# Optical sum rule for the small-polaron band, and J from the infrared band of reduced TiO₂

## Model and claim

I want the hopping energy $J$ from the area of an infrared absorption band. My model for reduced rutile is a chain of equivalent sites along the $c$ axis, spaced by $d$, with independent carriers of density $n$ and charge $-e$. The field lies along the chain, hops across it are left out, and the temperature is zero. For one carrier

$$H=K+\hbar\omega_0\sum_j b_j^\dagger b_j-g\hbar\omega_0\sum_j|j\rangle\langle j|\,(b_j+b_j^\dagger),$$

$$K=-J\sum_j\big(|j+1\rangle\langle j|+|j\rangle\langle j+1|\big),\qquad J>0 .$$

Zero-point energy is dropped, and the polaron energy is $E_p=g^2\hbar\omega_0$. With $\Omega$ an angular frequency, the claim for strong coupling is

$$\boxed{\int_0^\infty \mathrm{Re}\,\sigma\,d\Omega=\frac{\pi n e^2d^2}{2\hbar^2}\langle -K\rangle\simeq\frac{\pi n e^2d^2J^2}{\hbar^2E_p},\qquad \langle -K\rangle\simeq\frac{2J^2}{E_p}}$$

where $\langle -K\rangle$ is taken per carrier.

Both routes start from the Kubo formula at zero temperature. With the velocity $v=(i/\hbar)[H,X]$ and $X=d\sum_j j\,|j\rangle\langle j|$,

$$\mathrm{Re}\,\sigma(\Omega)=\frac{\pi n e^2}{\Omega}\sum_{f\neq0}|\langle f|v|0\rangle|^2\,\delta(E_f-E_0-\hbar\Omega),\qquad \Omega>0 .$$

Integrating over $\Omega$ gives

$$W=\pi n e^2\sum_{f\ne0}\frac{|\langle f|v|0\rangle|^2}{E_f-E_0}.\tag{1}$$

## Route 1: commutator and a classical lattice

**The sum rule.** I take a long chain with open ends, so that $X$ is a proper operator. Then $\langle f|v|0\rangle=(i/\hbar)(E_f-E_0)\langle f|X|0\rangle$, and (1) becomes

$$W=\frac{\pi n e^2}{\hbar^2}\sum_f(E_f-E_0)|\langle f|X|0\rangle|^2=\frac{\pi n e^2}{2\hbar^2}\langle[X,[H,X]]\rangle .$$

The phonon and coupling terms commute with $X$. For the hopping term, the matrix elements of the double commutator are $-(x_j-x_l)^2K_{jl}$, and $K$ joins nearest neighbours only. Hence $[X,[H,X]]=-d^2K$, and

$$W=\frac{\pi n e^2d^2}{2\hbar^2}\langle-K\rangle .$$

**The kinetic energy.** I let $\hbar\omega_0\to0$ at fixed $E_p$ and $J$. The lattice is then classical, and $b_j$ becomes a real number $g u_j$. The energy to minimise is

$$\mathcal E=E_p\sum_ju_j^2-2E_p\sum_ju_j|\psi_j|^2+\langle\psi|K|\psi\rangle .$$

At $J=0$ the carrier sits on site 0 with $u_0=1$, all other $u_j$ vanish, and $\mathcal E=-E_p$.

Now I switch on $J\ll E_p$ and first hold this distortion fixed. The carrier sees one site of depth $2E_p$. The bound state $\psi_j\propto e^{-\kappa|j|}$ has energy $-2J\cosh\kappa$, and the equation at site 0 reads

$$-2Je^{-\kappa}-2E_p=-2J\cosh\kappa\quad\Rightarrow\quad \sinh\kappa=\frac{E_p}{J}.$$

With the lattice energy $E_p$ added,

$$\mathcal E=E_p-2\sqrt{E_p^2+J^2}=-E_p-\frac{J^2}{E_p}+O\!\left(\frac{J^4}{E_p^3}\right).$$

Next I release the lattice. The force on $u_j$ is proportional to $2E_p(u_j-|\psi_j|^2)$, which is of order $J^2/E_p$, against a stiffness of order $E_p$. The relaxation energy is therefore of order $J^4/E_p^3$, and the $J^2$ term stands.

Since $K$ is proportional to $J$, the Hellmann–Feynman theorem gives

$$\langle K\rangle=J\frac{d\mathcal E}{dJ}=-\frac{2J^2}{E_p}.$$

Put into the sum rule, this is the claim.

## Route 2: adding up the phonon lines

Here the phonons stay quantised, and I compute the absorption itself without the commutator sum rule. I take a periodic chain and work to leading order in $J$ at fixed $\hbar\omega_0$. The velocity operator is

$$v=\frac{iJd}{\hbar}\sum_j\big(|j+1\rangle\langle j|-|j\rangle\langle j+1|\big).$$

At $J=0$ the carrier sits on a site whose oscillator is displaced, and a state with $N$ phonons lies $N\hbar\omega_0$ above the lowest level. Hopping selects the even superposition over sites, of crystal momentum zero, as the ground state.

A hop leaves a displaced oscillator behind and arrives at an undisplaced one. If $r$ phonons remain on the departed site and $m$ appear on the arrival site, the squared overlap is a product of two Poisson weights:

$$P_{rm}=e^{-2g^2}\frac{g^{2(r+m)}}{r!\,m!}.$$

For $r\ge1$ the excited site shows where the carrier came from, so right and left hops lead to different final states and their intensities add. For $r=0$ they lead to the same state with opposite amplitudes and cancel. Equation (1) then gives

$$W_{\rm band}=\pi n e^2\,\frac{2J^2d^2}{\hbar^2}\sum_{r\ge1,\,m\ge0}\frac{P_{rm}}{(r+m)\hbar\omega_0}.$$

I define $S(x)=\sum_{N\ge1}x^N/(N\,N!)$. By the binomial theorem, the sum over all $r+m\ge1$ produces $S(2g^2)$, and the missing $r=0$ terms produce $S(g^2)$. So

$$W_{\rm band}=\frac{\pi n e^2d^2J^2}{\hbar^2E_p}\,B,\qquad B=2g^2e^{-2g^2}\big[S(2g^2)-S(g^2)\big].\tag{2}$$

Because $S'(x)=(e^x-1)/x$, l'Hôpital's rule gives $xe^{-x}S(x)\to1$ for $x\to\infty$. The first term of $B$ tends to 1 and the second vanishes as $2e^{-g^2}$. Thus $B\to1$, and the claim follows again.

**The coherent part.** A hop that leaves the phonons in their ground state carries the overlap $e^{-g^2}$. To first order in $J$ the polaron band is $-E_p-2Je^{-g^2}\cos kd$. Its curvature at $k=0$ gives $1/m^*=2Je^{-g^2}d^2/\hbar^2$, and the Drude weight on the half-axis $\Omega\ge0$ is

$$W_{\rm D}=\frac{\pi n e^2}{2m^*}=\frac{\pi n e^2d^2}{\hbar^2}Je^{-g^2},\qquad \frac{W_{\rm D}}{W_{\rm band}}\simeq\frac{E_p}{J}e^{-g^2}.$$

At fixed $J$ and $\hbar\omega_0$, doubling $E_p$ halves the strong-coupling band weight, while the Drude weight is multiplied by a further $e^{-g^2}$. The first is a power law in the coupling, the second an exponential.

## What each route assumes

Shared premises: linear response at zero temperature, independent carriers, nearest-neighbour hops that do not depend on the lattice coordinates, and a linear coupling to one local oscillator per site.

- **Route 1.** The commutator step holds for any $g$ and $J$ of this model. The value of $\langle-K\rangle$ needs a classical lattice, $\hbar\omega_0\to0$ at fixed $E_p$ and $J$, and then $J\ll E_p$. In that limit $g^2\to\infty$, so the Drude part has dropped out.
- **Route 2.** It needs leading order in $J$ at fixed $\hbar\omega_0$, which gives (2) for any $g$. The power law then needs $g^2\gg1$.

The two routes take $J/\hbar\omega_0$ to opposite extremes and meet in the same leading weight.

## Reading off J

For the hop length I take one lattice translation along $c$, $d=$ 2.95889 Å, and the other lattice constant is 4.59308 Å (compiled values, Burdett 1987, at 295 K). The optical readings below are made up for the exercise, with all other absorption already subtracted:

| Reading | Value |
|---|---|
| carrier density $n$ | 10²⁰ cm⁻³ |
| peak of $\mathrm{Re}\,\sigma$ | 0.1 S/cm |
| equivalent width (area over peak, in $\hbar\Omega$) | 0.5 eV |
| mean $\hbar\Omega$, weighted by $\Omega\,\mathrm{Re}\,\sigma$ | 0.8 eV |

The density amounts to 0.00624 carriers per tetragonal cell.

The weighting by $\Omega\,\mathrm{Re}\,\sigma$ removes the factor $1/\Omega$ from the Kubo formula and leaves the weights $P_{rm}$ with $r\ge1$. Their mean energy is

$$\overline{\hbar\Omega}=E_p\left[1+\frac{1}{1-e^{-g^2}}\right]\to2E_p\qquad(g^2\gg1),$$

so I set $E_p=$ 0.400 eV. With the area $A=\int\mathrm{Re}\,\sigma\,d(\hbar\Omega)=\hbar W_{\rm band}$, the strong-coupling rule inverts to

$$J=\sqrt{\frac{\hbar E_pA}{\pi n e^2d^2}} .$$

Here $A=$ 0.0500 eV S/cm, which gives $J=$ 17.3 meV.

To test the limit I need a phonon energy, and I assume $\hbar\omega_0=$ 50 meV. Then $g^2=$ 8.00, $J/E_p=$ 0.0432 and $J/\hbar\omega_0=$ 0.346. Since $J$ lies below $\hbar\omega_0$, I use the finite-$g$ factor of route 2, $B=$ 1.07. Dividing $J$ by $\sqrt B$ lowers it to 16.7 meV, a change of 3.40 percent.

The leading-order Drude-to-band ratio, $(E_p/J)e^{-g^2}$, is 0.00776. In this model the infrared band therefore carries nearly all the intraband weight, and its area fixes the bare $J$ rather than the narrowed $Je^{-g^2}$.

The Drude weight drops exponentially as the coupling grows, while the band weight declines far more slowly and approaches the strong-coupling power law. The curves show the leading-order weights of route 2 and the strong-coupling rule, in units of $\pi n e^2d^2J/\hbar^2$, against $g^2$ at fixed $J/\hbar\omega_0=$ 0.346. At the marked coupling, $g^2=$ 8.00, the two band curves nearly coincide and the Drude weight lies far below them.

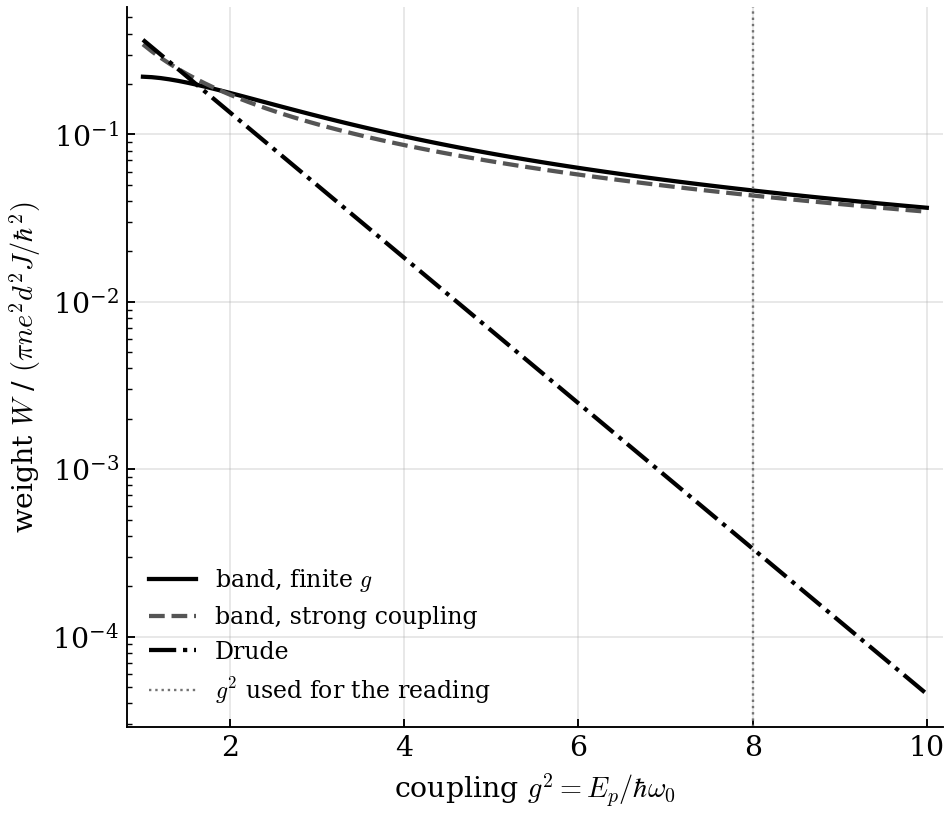

